# Phase errors in the power reading of a V-I probe

**Conventions.** A V-I probe records voltage and current at one plane of the RF line. The load is everything beyond that plane, and current flowing into it counts as positive. $V$ and $I$ are the peak amplitudes at the drive frequency $\omega/2\pi$, and $P$ is the average power carried by that frequency component. The phase $\varphi$ is that of the voltage relative to the current:

$$v(t)=V\cos(\omega t+\varphi),\qquad i(t)=I\cos\omega t .$$

The load absorbs power, so $-\pi/2<\varphi<\pi/2$. In all formulas, angles are in radians.

## Problem 1: Power and impedance

Derive the average power from the waveforms. Then express $\tan\varphi$ through the resistance $R$ and reactance $X$ of the load.

**Solution.** With $\theta=\omega t$, the average over one period is

$$P=\frac{VI}{2\pi}\int_0^{2\pi}\cos(\theta+\varphi)\cos\theta\,d\theta .$$

The product of cosines equals $\tfrac12[\cos\varphi+\cos(2\theta+\varphi)]$. The second term integrates to zero over the period, which leaves

$$P=\tfrac12 VI\cos\varphi .$$

With the time factor $e^{j\omega t}$, the load impedance is

$$Z=\frac{V}{I}e^{j\varphi}=R+jX,\qquad R=\frac VI\cos\varphi,\qquad X=\frac VI\sin\varphi .$$

Division of the last two expressions gives

$$\tan\varphi=\frac XR .$$

A capacitive load has $X<0$ and therefore $\varphi<0$. Inserting $R$ into the power gives $P=\tfrac12I^2R$: at fixed current, the power depends on the resistive part of the impedance, and the phase reading has to separate that part from $X$.

## Problem 2: One phase error

The probe reports the phase $\varphi+\delta$ instead of $\varphi$, while both amplitudes are correct. Find the relative power error, its first-order form and a bound on the difference between the two.

**Solution.** The reported power is $P_m=\tfrac12VI\cos(\varphi+\delta)$. Expanding the cosine and dividing by $P$ gives

$$\frac{P_m}{P}=\cos\delta-\tan\varphi\,\sin\delta .$$

The relative error is therefore

$$\frac{P_m-P}{P}=-\frac XR\sin\delta-(1-\cos\delta).$$

To first order in $\delta$, $\sin\delta$ becomes $\delta$ and $1-\cos\delta$ drops out:

$$\boxed{\frac{\delta P}{P}=-\tan\varphi\;\delta=-\frac XR\,\delta}$$

The factor $|X|/R$ multiplies the absolute phase error in radians and turns it into a relative power error. For a capacitive load, $-X/R$ is positive. A positive $\delta$ no larger than $|\varphi|$ then moves the reported phase toward zero and raises the reported power.

For the bound, use $0\le1-\cos\delta\le\delta^2/2$ and $|\delta-\sin\delta|\le|\delta|^3/6$. The full error and the first-order error then differ by at most

$$\frac{\delta^2}{2}+\frac{|X|}{R}\frac{|\delta|^3}{6}.$$

Divided by the size of the first-order error, this bound is $|\delta|R/(2|X|)+\delta^2/6$ for $X\neq0$ and $\delta\ne0$. At a given $\delta$, a larger ratio $|X|/R$ therefore lowers the bound on the relative error of the linear formula, although it raises the size of the first-order power error.

## Problem 3: Amplitude errors, resistance and reactance

Let the reported amplitudes be $V(1+a)$ and $I(1+b)$, with the phase error $\delta$ as before. Find the first-order errors of $P$, $R$ and $X$ for $X\neq0$.

**Solution.** The amplitude factors multiply the result of Problem 2:

$$\frac{P_m}{P}=(1+a)(1+b)\left(\cos\delta-\frac XR\sin\delta\right).$$

Keeping the terms linear in $a$, $b$ and $\delta$ gives

$$\frac{\delta P}{P}=a+b-\frac XR\,\delta .$$

An amplitude error enters with factor one, and a phase error enters with factor $|X|/R$ in size.

The reported impedance is

$$Z_m=\frac{1+a}{1+b}\,(R+jX)\,e^{j\delta}.$$

Its real and imaginary parts, again to first order, have the relative errors

$$\frac{\delta R}{R}=a-b-\frac XR\,\delta,\qquad
\frac{\delta X}{X}=a-b+\frac RX\,\delta .$$

The phase error is multiplied by $X/R$ in the resistance but by $R/X$ in the reactance. The two phase contributions differ in size by the factor $(X/R)^2$. For $|X|\gg R$, agreement in the reactance is therefore a weak test of the phase calibration that the power needs.

## Problem 4: Unequal signal delays

The voltage and current signals reach the digitizer after delays $\tau_V$ and $\tau_I$. Find the phase error and the resulting power error. Then relate the delay difference to a difference in cable length, for identical cables with matched terminations and phase velocity $u$.

**Solution.** The recorded signals are

$$V\cos[\omega(t-\tau_V)+\varphi],\qquad I\cos[\omega(t-\tau_I)].$$

Their phase difference is $\varphi-\omega(\tau_V-\tau_I)$. With $\Delta\tau=\tau_V-\tau_I$,

$$\delta=-\omega\,\Delta\tau,\qquad \frac{\delta P}{P}=\frac XR\,\omega\,\Delta\tau .$$

For a capacitive load, extra delay in the voltage channel lowers the reported power.

A matched termination returns no wave, so each cable adds its transit time alone. If the voltage cable is longer by $\Delta\ell$, then $\Delta\tau=\Delta\ell/u$. A power tolerance $p>0$ then limits the length difference to

$$|\Delta\ell|\le\frac{p\,u}{\omega}\,\frac{R}{|X|}$$

in first order.

For a load represented by $R$ in series with a capacitance $C$, the reactance is $X=-1/(\omega C)$, and the power error becomes

$$\frac{\delta P}{P}=-\frac{\Delta\tau}{RC}.$$

The delay difference is thus to be compared with the time constant $RC$ of the load.

## Problem 5: Calibration with a reference capacitor

A reference capacitor replaces the load to determine $\delta$. Its reactance is $-X_c$, with $X_c>0$, and it has a series resistance $r$. The calibration treats it as lossless. The offset $\delta$ is the same for reference and load, and the amplitudes are correct. Which power error remains after the correction for a capacitive load?

**Solution.** The true phase of the reference is $-\pi/2+\varepsilon$, where

$$\tan\varepsilon=\frac r{X_c}.$$

The probe reports $-\pi/2+\varepsilon+\delta$. Since the calibration expects $-\pi/2$, it assigns the whole difference $\delta+\varepsilon$ to the probe. Subtracting this from the load reading $\varphi+\delta$ gives the corrected phase

$$\varphi_c=\varphi-\varepsilon .$$

The original offset has cancelled, and the loss angle of the reference remains with the opposite sign. Setting $\delta=-\varepsilon$ in the full expression of Problem 2, with $X=-|X|$, gives

$$\frac{P_c}{P}=\cos\varepsilon-\frac{|X|}{R}\sin\varepsilon
=\cos\varepsilon\left(1-\frac{|X|}{R}\frac r{X_c}\right).$$

The corrected power is too low. If the reference is chosen with $X_c=|X|$, the first-order error is $-r/R$. The neglected resistance must then be small compared with the load resistance; being small compared with the reactance does not suffice.

## Problem 6: A 13.56 MHz argon discharge

A V-I probe sits at the input of an argon discharge driven at 13.56 MHz. The load phase is −87°, and the given amplitudes are 200 V and 2 A.

1. Find the power, the impedance and the amplification factor.
2. Compare the full and linear power errors for phase errors up to one degree in size.
3. Find the phase, delay and cable-length tolerances for a power error of 5 %. The phase velocity in the cables is assumed to be 0.2 m/ns.
4. Find the remaining error after calibration with a capacitor of equal reactance and an assumed series resistance of 0.1 Ω.
5. Suppose instead that −87° is the reported phase, known to within ±1°. Which range of true power follows?

**Solution, part 1.** Problem 1 gives

- power $P$ = 10.5 W,
- resistance $R$ = 5.23 Ω,
- reactance $X$ = −99.9 Ω,
- amplification factor $|X|/R$ = 19.1.

Because the load is capacitive, $\delta P/P=+(|X|/R)\,\delta$.

**Part 2.** After conversion of each phase error to radians, the formulas of Problem 2 give:

| Phase error (degrees) | Reported power (W) | Full error (%) | Linear error (%) |
|---:|---:|---:|---:|
| -1.0 | 6.98 | -33.32 | -33.30 |
| -0.5 | 8.72 | -16.66 | -16.65 |
| 0.5 | 12.21 | 16.65 | 16.65 |
| 1.0 | 13.95 | 33.29 | 33.30 |

A phase error of −3° would place the reported phase at $-\pi/2$ and reduce the reported power to zero. A slightly more negative error would make it negative, although the load absorbs power.

The plot below shows the full power error against the load phase for fixed phase errors of 0.5° and 1.0°, with correct amplitudes. Both curves steepen as the load becomes more reactive: for the larger phase error, the power error is 3.0 % at a load phase of -60° and 33.3 % at the −87° of this discharge.

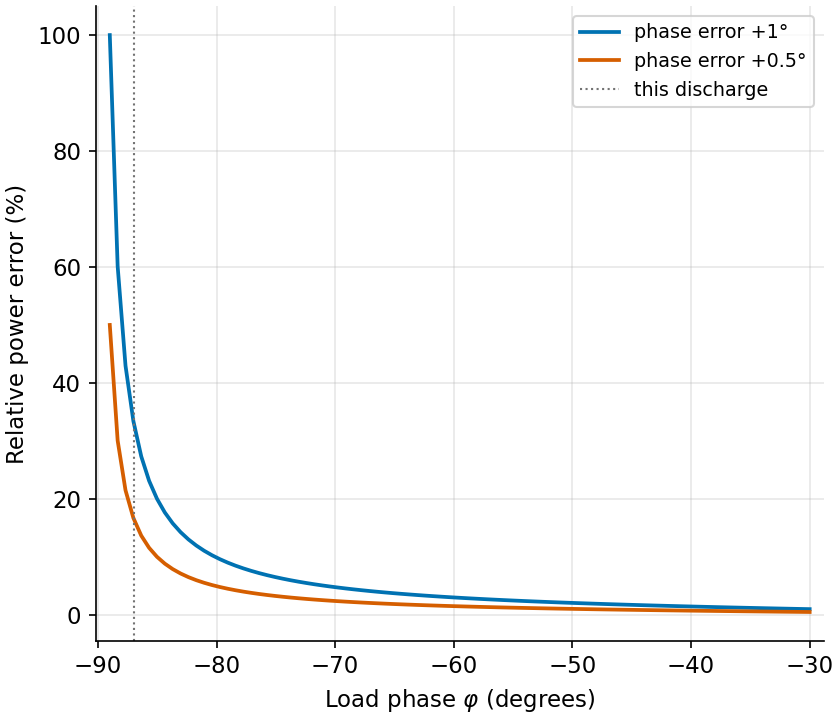

**Part 3.** The linear law allows a phase error of size

$$|\delta|=p\,\frac R{|X|},$$

which is 2.62 mrad, or 0.150°. Division by $\omega$ gives a delay difference of 30.8 ps. At the assumed phase velocity, this corresponds to a cable-length difference of 6.15 mm.

The series model of Problem 4 gives the same delay. Its capacitance is $C=1/(\omega|X|)$ = 118 pF, its time constant is $RC$ = 0.615 ns, and 5 % of that time is 30.8 ps.

For comparison, a voltage-amplitude error of one percent changes the power by one percent. A phase error of 0.0300° has an effect of the same size in first order.

**Part 4.** With $X_c=|X|$, the result of Problem 5 gives a remaining power error of −1.91 %. This value belongs to the assumed series resistance.

**Part 5.** If the reported phase is $\varphi_m$, the true phase is $\varphi_m-\delta$. It lies between -88° and -86°. The cosine increases throughout this interval, so its ends give the limits of the power:

$$\tfrac12VI\cos(\varphi_m-\delta_{\max})\le P\le\tfrac12VI\cos(\varphi_m+\delta_{\max}),$$

where $\delta_{\max}$ is the stated phase uncertainty. The true power lies between 6.98 W and 14.0 W, and the upper limit is 2.00 times the lower one. With the amplitudes taken as correct, this entire range comes from the phase uncertainty.